# A positive barrier that does not rectify

A metal on n-type silicon usually makes a diode, because electrons must climb an energy hill to reach the metal. The figure follows the conduction edge into the silicon for three models of one contact at 300 K. The light blue model uses rough values typical of nickel silicide. The dark blue one takes its barrier from a semilocal density-functional band gap, about half the real one. It is aligned to give the right hole barrier, so the whole gap error falls on the electrons. The green one corrects the gap by assuming that each band edge carries half the error; that split is an illustration, not a computed result.

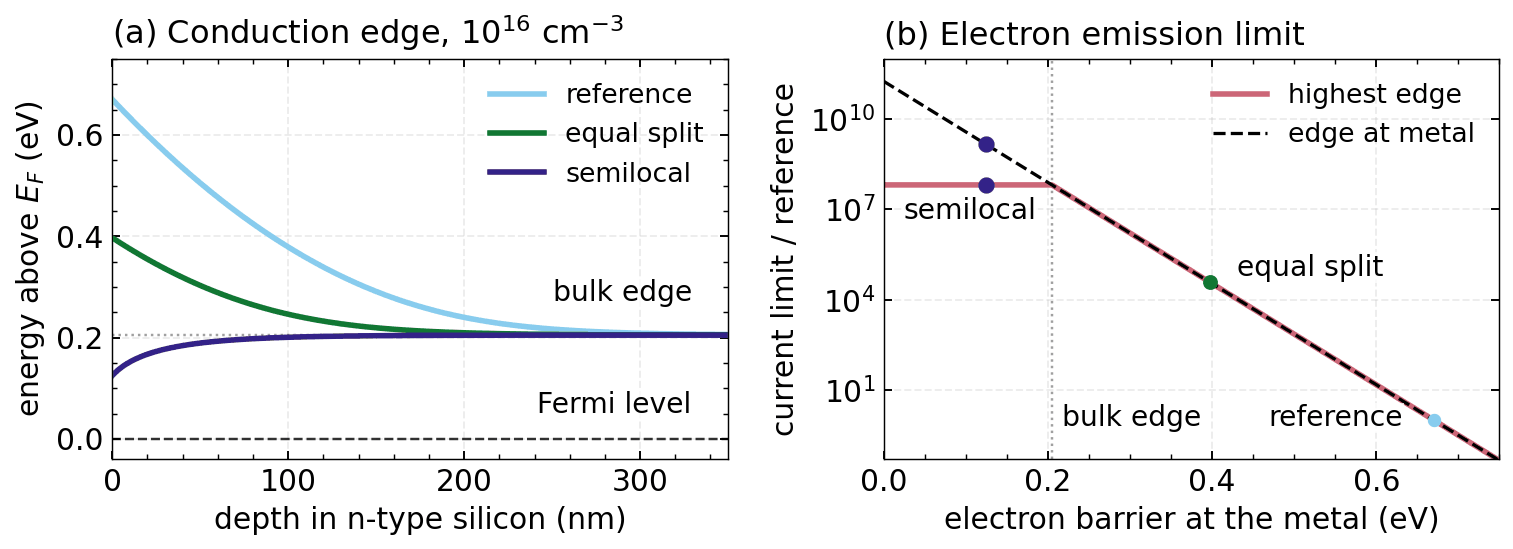

## Which way is uphill?

**Tevita:** All three contacts are diodes. Even the dark blue curve meets the metal well above the Fermi level, so its barrier is positive. It's a leaky diode, but a diode.

**Nasrin:** I say the dark blue one has stopped being a diode.

**Tevita:** With a barrier several times the thermal energy of 0.026 eV?

**Nasrin:** That barrier is measured from the Fermi level. A conduction electron in the silicon starts from the bulk edge. Put your finger on the right-hand side of panel (a) and walk towards the metal, once on each curve.

**Tevita:** On light blue I climb. On green I climb too, by roughly 0.2 eV. On dark blue… I go down.

**Nasrin:** That settles it. A diode works because voltage changes the height of that climb, and the current from silicon to metal responds exponentially. On dark blue there is no climb to change.

**Tevita:** All right, the hill is gone. But what removed it?

**Nasrin:** Charge. Look at how the curves bend. Light blue and green curve upwards, like the side of a bowl: electrons have left, and the positive donors remain. Dark blue curves the other way, because extra electrons have gathered near the metal. The sign of the curvature gives the sign of the net charge.

**Tevita:** So the changeover isn't at zero barrier?

**Nasrin:** No, it comes when the barrier equals the height of the bulk edge above the Fermi level. Doping sets that height, whatever the metal.

## Why two dark blue dots?

**Tevita:** Then panel (b) should show the changeover as well.

**Nasrin:** Find the corner in the salmon line and compare its position with the height of the dotted line in panel (a).

**Tevita:** The same energy. And to the left of it, a lower barrier at the metal gains nothing.

**Nasrin:** Because the highest point on the electron's path is now in the bulk. The dashed line ignores that and counts only the edge at the metal. Hence two dots for one contact.

**Tevita:** Can I get their separation from panel (a)?

**Nasrin:** Try. Thermal emission changes by a factor of ten for every $k_BT\ln 10\approx0.06$ eV, where $k_BT$ is the thermal energy.

**Tevita:** Going inwards from the metal, dark blue rises by about 0.08 eV. That makes $0.08/0.06\approx1.3$ powers of ten, a factor of about 20. Yes, the dots are a little more than one decade apart.

**Nasrin:** Even the lower dot is only an emission limit. In silicon thicker than roughly 0.1 µm, the silicon's own resistance or the external circuit would hold the current below it.

**Tevita:** If doping sets the corner, could I bring the diode back without touching the metal?

**Nasrin:** Test it. Raise the doping from $10^{16}$ to $10^{18}\ \mathrm{cm^{-3}}$, and the bulk edge sinks to about 0.09 eV above the Fermi level. Keep the dark blue barrier at 0.125 eV.

**Tevita:** Then there is a climb again, of about 0.035 eV. The corner moves left past the dark blue dots, and they merge.

**Nasrin:** A climb, but not a diode. It is barely more than the thermal energy, and an electron's attraction to the metal would shave off most of it. Green climbs more than seven times the thermal energy. To rectify, the edge at the metal must stand that clearly above the edge in the bulk; standing above the Fermi level is not enough.